# The roughness floor set by random cluster craters

**Student:** If cluster impacts dig craters at random places, I expect the surface to get rougher for as long as the beam is on. How can the roughness settle at a fixed value?

**Lecturer:** It can settle if each impact also pushes material downhill. Let an impact remove a volume $V$ and produce a downhill moment $m$ per unit slope. We shall show that the steady height variance carried by lateral scales between $b$ and $L$ is $V^2\ln(L/b)/(4\pi m)$ plus a correction that we shall compute, and that neither part contains the cluster flux.

## Premises

**Student:** Then tell me what an impact does, and what you mean by a moment.

**Lecturer:** Describe the surface by a height $h(\mathbf r,t)$ over a square cell of area $A$ with periodic boundaries. The side of the cell is much larger than every other lateral length, so sums over wavevectors may be replaced by integrals. There are four premises.

1. Identical clusters arrive vertically as a Poisson process, independently of the state of the surface. Their flux $J$, the number per unit horizontal area and unit time, is uniform and constant.
2. Impacts are instantaneous, nothing moves between them, and the film is thick enough not to be eroded through.
3. An impact at $\mathbf r_0$ changes the height by an amount linear in the local slope $\mathbf s$:

$$\Delta h(\mathbf r)=-V\,g(\mathbf r-\mathbf r_0)+m\,\mathbf s(\mathbf r_0)\cdot\nabla g(\mathbf r-\mathbf r_0). \tag{1}$$

4. The initial surface has a finite mean-square slope, and its statistics are unchanged by a rotation through a right angle. A flat surface qualifies.

In (1), $V$ and $m$ are positive constants, $g$ is a normalised Gaussian of width $a$, and $\mathbf s$ is the slope averaged over that Gaussian:

$$g(\mathbf r)=\frac{e^{-r^2/2a^2}}{2\pi a^2},\qquad \mathbf s(\mathbf r_0)=\int g(\mathbf r-\mathbf r_0)\,\nabla h(\mathbf r)\,d^2r .$$

The function $g$ integrates to one and is even, while $\nabla g$ integrates to zero. Integration by parts gives $\int x_i\,\partial_j g\,d^2r=-\delta_{ij}$. The zeroth and first moments of (1) are therefore

$$\int\Delta h\,d^2r=-V,\qquad \int(\mathbf r-\mathbf r_0)\,\Delta h\,d^2r=-m\,\mathbf s. \tag{2}$$

The first term of (1) removes the volume $V$. The second removes nothing and shifts material along $-\mathbf s$, which is downhill. Moving a volume $U$ through a distance $\ell$ produces a first moment $U\ell$. If that distance is $\lambda$ per unit slope, then $m=U\lambda$, so $m$ has the dimension of length to the fourth power.

**Student:** You let the moment depend on the slope but keep the volume fixed. Shouldn't $V$ have a linear term too?

**Lecturer:** Take a material with no preferred direction in the plane, under vertical incidence. Reversing the slope is then the same as turning the whole event through half a revolution about the vertical, which leaves the removed volume unchanged. The volume is thus even in $\mathbf s$ and has no linear term. The first moment is a horizontal vector and reverses under the same rotation, so it can have one. Terms of higher order in the slope are excluded by premise 3.

## One impact, mode by mode

**Student:** Craters overlap, and each lands on a slope made by the earlier ones. You cannot add them as independent objects.

**Lecturer:** We shall apply one impact at a time to whatever surface is present. Use the Fourier convention

$$h_{\mathbf q}=\int_A h(\mathbf r)\,e^{-i\mathbf q\cdot\mathbf r}\,d^2r,\qquad h(\mathbf r)=\frac1A\sum_{\mathbf q}h_{\mathbf q}\,e^{i\mathbf q\cdot\mathbf r}.$$

The transform of the Gaussian is the real function $\hat g_q=e^{-q^2a^2/2}$. A shift to $\mathbf r_0$ multiplies a transform by $e^{-i\mathbf q\cdot\mathbf r_0}$, and a gradient multiplies it by $i\mathbf q$. The impact (1) therefore changes $h_{\mathbf q}$ by

$$\Delta h_{\mathbf q}=\hat g_q\,e^{-i\mathbf q\cdot\mathbf r_0}\left[-V+i\,m\,\mathbf q\cdot\mathbf s(\mathbf r_0)\right]. \tag{3}$$

The averaged slope is a convolution of $g$ with $\nabla h$, so

$$\mathbf s(\mathbf r_0)=\frac1A\sum_{\mathbf k}i\mathbf k\,\hat g_k\,h_{\mathbf k}\,e^{i\mathbf k\cdot\mathbf r_0}. \tag{4}$$

All the earlier craters enter through the amplitudes $h_{\mathbf k}$ in (4).

Now average over the landing point, which is uniform in the cell, and mark that average by an overbar. For $\mathbf q\neq0$ the term in $V$ averages to zero, because $e^{-i\mathbf q\cdot\mathbf r_0}$ does. In the other term the average selects $\mathbf k=\mathbf q$ from (4), and the two factors of $i$ give a minus sign:

$$\overline{\Delta h_{\mathbf q}}=-\frac{m\,q^2\hat g_q^2}{A}\,h_{\mathbf q}. \tag{5}$$

In a short time $dt$ one impact occurs with probability $JA\,dt$, and two or more with a probability of order $dt^2$. With angle brackets for the average over histories, any quantity $X$ determined by the surface obeys

$$\frac{d\langle X\rangle}{dt}=JA\,\big\langle\,\overline{\Delta X}\,\big\rangle. \tag{6}$$

For $\mathbf q=0$, equation (3) says that each impact lowers the mean height by $V/A$, so the surface recedes at the mean speed $JV$. For the other modes, (5) and (6) give

$$\frac{d\langle h_{\mathbf q}\rangle}{dt}=-Jm\,q^2\hat g_q^2\,\langle h_{\mathbf q}\rangle .$$

For $qa\ll1$ this is a diffusion equation for the mean profile, with coefficient $Jm$.

## The balance of fluctuations

**Student:** Now you have proved too much. Every mode decays, so the surface becomes flat and there is no floor.

**Lecturer:** The average of each amplitude decays. An amplitude of random phase can have zero average and a nonzero mean square, and it is the mean square that measures roughness. Define the spectrum $S_{\mathbf q}=\langle|h_{\mathbf q}|^2\rangle/A$. By Parseval's theorem the variance of the height about its spatial mean is

$$\frac1A\sum_{\mathbf q\neq0}S_{\mathbf q}\;\longrightarrow\;\int\frac{d^2q}{(2\pi)^2}\,S_{\mathbf q}. \tag{7}$$

One impact changes the squared amplitude by

$$\Delta|h_{\mathbf q}|^2=2\,\mathrm{Re}\!\left(h_{\mathbf q}^*\,\Delta h_{\mathbf q}\right)+|\Delta h_{\mathbf q}|^2 .$$

By (5), the first term averages to $-2mq^2\hat g_q^2|h_{\mathbf q}|^2/A$. In the second, the phase factor of (3) drops out. The bracket in (3) has real part $-V$ and imaginary part $m\,\mathbf q\cdot\mathbf s$, so

$$|\Delta h_{\mathbf q}|^2=\hat g_q^2\left[V^2+m^2(\mathbf q\cdot\mathbf s)^2\right].$$

This is positive wherever the cluster lands.

**Student:** And it contains the slope, which involves all the other modes. How do you close the equations?

**Lecturer:** The mean square of the slope is itself fixed by the spectrum. The impact rule and the initial statistics are both unchanged by a rotation through a right angle. That rotation turns $(s_x,s_y)$ into $(-s_y,s_x)$, so $s_x^2$ and $s_y^2$ have equal averages and $s_xs_y$ averages to zero. Hence $(\mathbf q\cdot\mathbf s)^2$ averages to $q^2\sigma^2/2$, where Parseval's theorem applied to (4) gives

$$\sigma^2=\big\langle\,\overline{|\mathbf s|^2}\,\big\rangle=\int\frac{d^2q}{(2\pi)^2}\,q^2\hat g_q^2\,S_{\mathbf q}. \tag{8}$$

Put $X=|h_{\mathbf q}|^2$ in (6) and divide by $A$:

$$\frac{dS_{\mathbf q}}{dt}=J\,\hat g_q^2\left[V^2+\tfrac12m^2q^2\sigma^2-2m\,q^2S_{\mathbf q}\right]. \tag{9}$$

Equations (8) and (9) form a closed system. The first term in the bracket is roughening by random removal, the second is roughening by the random placement of the downhill shifts, and the third is smoothing. With $m=0$ the spectrum grows by $JV^2\hat g_q^2\,t$ without limit, which is the behaviour you expected at the start.

**Student:** I still expect a more intense beam to give a rougher surface. It digs more craters per second.

**Lecturer:** It also delivers more downhill shifts per second, in the same proportion. Introduce the fluence $\Phi=Jt$, the number of impacts per unit area. Dividing (9) by $J$ turns its left side into $dS_{\mathbf q}/d\Phi$ and removes $J$ from its right side. The spectrum at a given fluence is therefore the same for every flux. Here we have used premise 2: since nothing moves between impacts, the waiting time between them has no effect on the shape.

## The steady state

**Student:** You could set the bracket in (9) to zero, but that would not show that the surface ever gets there. Slopes feed the noise, and the noise makes more slope. Why doesn't that run away?

**Lecturer:** It does if $m$ is too large, and we can find the threshold. Define

$$S^0_q=\frac{V^2}{2mq^2},\qquad \kappa_q=2m\,q^2\hat g_q^2 .$$

Then (9) reads $dS_{\mathbf q}/d\Phi=\kappa_q\,(S^0_q+m\sigma^2/4-S_{\mathbf q})$. Multiplying by $e^{\kappa_q\Phi}$ and integrating gives

$$\begin{aligned}S_{\mathbf q}(\Phi)={}&S_{\mathbf q}(0)\,e^{-\kappa_q\Phi}+S^0_q\left(1-e^{-\kappa_q\Phi}\right)\\&+\frac m4\int_0^\Phi\kappa_q\,e^{-\kappa_q(\Phi-\Phi')}\,\sigma^2(\Phi')\,d\Phi'.\end{aligned} \tag{10}$$

The first line is a weighted mean of the initial value and $S^0_q$, and the second line cannot be negative. A mode whose spectrum starts above $S^0_q$ thus stays above it at every fluence. In that sense $S^0_q$ is a floor.

Insert (10) into (8). The result has the form

$$\sigma^2(\Phi)=f(\Phi)+\int_0^\Phi K(\Phi-\Phi')\,\sigma^2(\Phi')\,d\Phi', \tag{11}$$

where $f$ comes from the first line of (10), and

$$K(\Phi)=\frac m4\int\frac{d^2q}{(2\pi)^2}\,q^2\hat g_q^2\,\kappa_q\,e^{-\kappa_q\Phi}.$$

For an integrand independent of direction, $d^2q/(2\pi)^2$ becomes $q\,dq/2\pi$. At large fluence the exponentials in $f$ vanish, and $f$ tends to

$$f_\infty=\frac{V^2}{4\pi m}\int_0^\infty q\,e^{-q^2a^2}\,dq=\frac{V^2}{8\pi m a^2}.$$

At every fluence, $f$ lies between zero and $\sigma^2(0)+f_\infty$. The kernel $K$ is positive. Since $\kappa_q e^{-\kappa_q\Phi}$ integrates to one over $\Phi$, the total weight of the kernel is

$$\varepsilon=\int_0^\infty K\,d\Phi=\frac{m}{8\pi}\int_0^\infty q^3e^{-q^2a^2}\,dq=\frac{m}{16\pi a^4}.$$

Now solve (11) by substituting it repeatedly into itself. The term with $n$ factors of $K$ is non-negative, is bounded by $\varepsilon^n[\sigma^2(0)+f_\infty]$, and tends to $\varepsilon^nf_\infty$. For $\varepsilon\ge1$ the sum grows without limit, which is your runaway. For $\varepsilon<1$ the geometric bound lets us take the limit term by term:

$$\sigma_\infty^2=\frac{f_\infty}{1-\varepsilon}=\frac{V^2}{8\pi m a^2(1-\varepsilon)}. \tag{12}$$

The second line of (10) then tends to $m\sigma_\infty^2/4$, and the initial spectrum is forgotten. Using $m=16\pi a^4\varepsilon$ to rewrite that term, we obtain the steady spectrum

$$S_q^\infty=S^0_q+\frac{m\sigma_\infty^2}{4}=\frac{V^2}{2mq^2}\left[1+\frac{\varepsilon}{1-\varepsilon}\,q^2a^2\right]. \tag{13}$$

## The variance between two scales

**Student:** If I put (13) into (7), the integral diverges at both ends. What roughness am I supposed to quote?

**Lecturer:** The roughness in a stated band of wavelengths. Define $W^2$ as the part of (7) carried by wavelengths between $b$ and $L$, with $b<L$. The wavenumbers then run from $q_L=2\pi/L$ to $q_b=2\pi/b$. In the steady state,

$$W^2=\int_{q_L}^{q_b}\frac{q\,dq}{2\pi}\,S_q^\infty=\frac{V^2}{4\pi m}\int_{q_L}^{q_b}\left[\frac1q+\frac{\varepsilon\,a^2q}{1-\varepsilon}\right]dq .$$

The first term integrates to $\ln(q_b/q_L)=\ln(L/b)$. In the second, $q$ integrates to $(q_b^2-q_L^2)/2=2\pi^2(b^{-2}-L^{-2})$. Thus $W^2=W_0^2\,(1+\rho)$, with

$$\boxed{\,W_0^2=\frac{V^2}{4\pi m}\,\ln\frac Lb\,} \tag{14}$$

and

$$\rho=\frac{2\pi^2\varepsilon}{1-\varepsilon}\;\frac{a^2\,(b^{-2}-L^{-2})}{\ln(L/b)}. \tag{15}$$

Neither expression contains $J$. The ratio $V^2/m$ is a length squared, as a variance must be. According to (14), every doubling of $L/b$ adds the same amount to the variance, namely $V^2\ln2/(4\pi m)$.

**Student:** When may I drop $\rho$?

**Lecturer:** The second term in the bracket of (13) is largest at the upper wavenumber of the band, so

$$0<\rho\le\frac{\varepsilon}{1-\varepsilon}\left(\frac{2\pi a}{b}\right)^2 .$$

Equation (14) therefore gives the steady variance under premises 1 to 4 when $\varepsilon<1$ and $b$ is large enough to make this bound small. For any band, it is a lower bound on the steady variance.

**Student:** The crater shape cancelled from $S^0_q$ because you used the same Gaussian for digging and for smoothing. Isn't the logarithm built in by that choice?

**Lecturer:** Give the removal term of (1) a different width $a_1$, and leave the rest alone. In (9) the source $V^2\hat g_q^2$ becomes $V^2e^{-q^2a_1^2}$. This multiplies $S^0_q$ by $e^{-q^2(a_1^2-a^2)}$ and replaces $a$ by $a_1$ in $f_\infty$. The kernel $K$ is unchanged, and so is $\varepsilon$. The same steps give

$$S_q^\infty=\frac{V^2}{2mq^2}\left[e^{-q^2(a_1^2-a^2)}+\frac{\varepsilon}{1-\varepsilon}\,\frac{q^2a^4}{a_1^2}\right].$$

The bracket tends to one as $q\to0$. Provided $\varepsilon<1$, we therefore recover (14) for any removal width $a_1$ when $b$ is sufficiently large, with a coefficient set by the two moments (2).

**Student:** But (14) grows without limit as $L$ increases. Can a finite exposure produce that?

**Lecturer:** No, because long waves relax slowly. Return to equal widths. By (10), a mode forgets its initial value over a fluence $1/\kappa_q$. The derivative of $q^2e^{-q^2a^2}$ is $2q(1-q^2a^2)e^{-q^2a^2}$, so $\kappa_q$ increases with $q$ for $qa<1$. If $b>2\pi a$, the slowest mode of the band is thus the longest, with the relaxation fluence

$$\Phi_L=\frac1{\kappa_{q_L}}=\frac{L^2}{8\pi^2m}\,e^{(2\pi a/L)^2}. \tag{16}$$

Delivering it takes a time $\Phi_L/J$ and removes a mean depth $V\Phi_L$. For $L\gg2\pi a$ both grow as $L^2$.

For an initially flat surface we can also bracket the variance at finite fluence. There $f\le f_\infty$, so $\sigma^2\le\sigma_\infty^2$, and (10) keeps each mode below its steady value. Dropping the second line of (10) gives a lower bound. Together they yield

$$W_0^2\left(1-e^{-\Phi/\Phi_L}\right)\le W^2(\Phi)\le W_0^2\,(1+\rho). \tag{17}$$

## Numerical illustration

**Student:** What does this give for argon clusters on a niobium film?

**Lecturer:** Let a model metal film, 1000 nm thick and initially flat, stand for a niobium wiring layer. We assume that each argon cluster removes $V$ = 5 nm³ with a Gaussian width $a$ = 2 nm. We also assume that it shifts a volume $U$ = 50 nm³ downhill by $\lambda$ = 2 nm per unit slope, so that $m$ = 100 nm⁴. These are assumed parameters, and the results belong to the model, not to niobium itself. Take the band from $b$ = 20 nm to $L$ = 400 nm, which satisfies $b>2\pi a$.

A single crater on a flat surface has a central depth $V/(2\pi a^2)$ of 0.199 nm. The feedback parameter is $\varepsilon$ = 0.124, which is below one, so a steady state exists. By (12), the root-mean-square slope felt by an impact in that state is $\sigma_\infty$ = 0.053.

The prefactor $V^2/(4\pi m)$ is 0.0199 nm² and $\ln(L/b)$ is 3.00. Equation (14) gives $W_0^2$ = 0.0596 nm², or $W_0$ = 0.244 nm. The correction (15) is 0.93 percent of this variance, and including it gives $W$ = 0.245 nm.

**Student:** Does the film last long enough to get there?

**Lecturer:** Equation (16) gives $\Phi_L$ = 2.03 × 10¹⁵ cm⁻². A fluence of $3\Phi_L$ removes 304 nm, less than a third of the film. By (17), the root-mean-square roughness in the band then lies between 0.238 nm and 0.245 nm. At a flux of 1.0 × 10¹³ cm⁻² s⁻¹ this exposure takes 609 s, and at 1.0 × 10¹⁴ cm⁻² s⁻¹ it takes 60.9 s. The depth removed and the roughness reached are the same in both cases.

Integrating the first line of (10) over the band gives a lower bound on the variance of the initially flat film at any fluence. The figure shows this bound against $L$ for three fluences, together with the steady variance $W_0^2(1+\rho)$, for $b$ = 20 nm and the same $V$, $a$ and $m$. The steady variance grows as $\ln(L/b)$, while each bound follows it and then levels off where the longest waves have not yet relaxed, which happens at larger $L$ for a larger fluence.

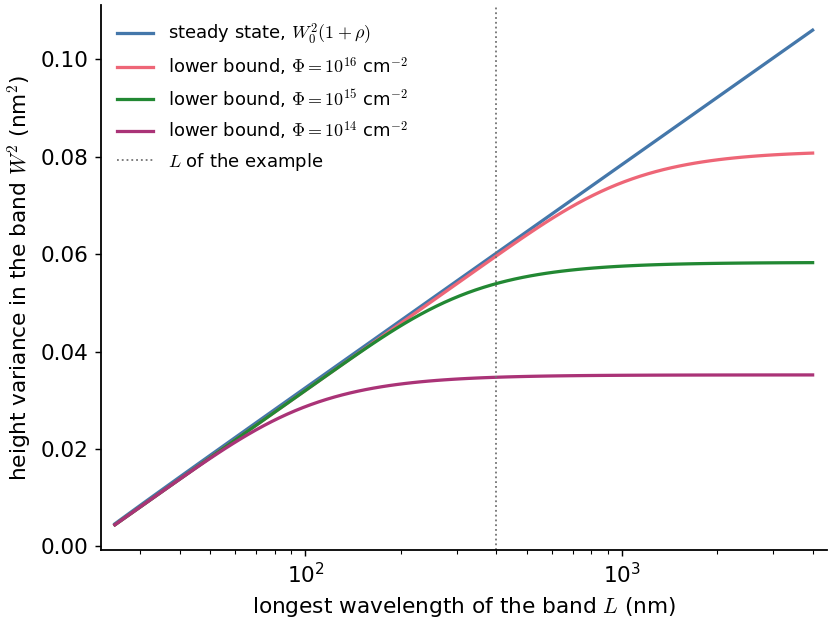

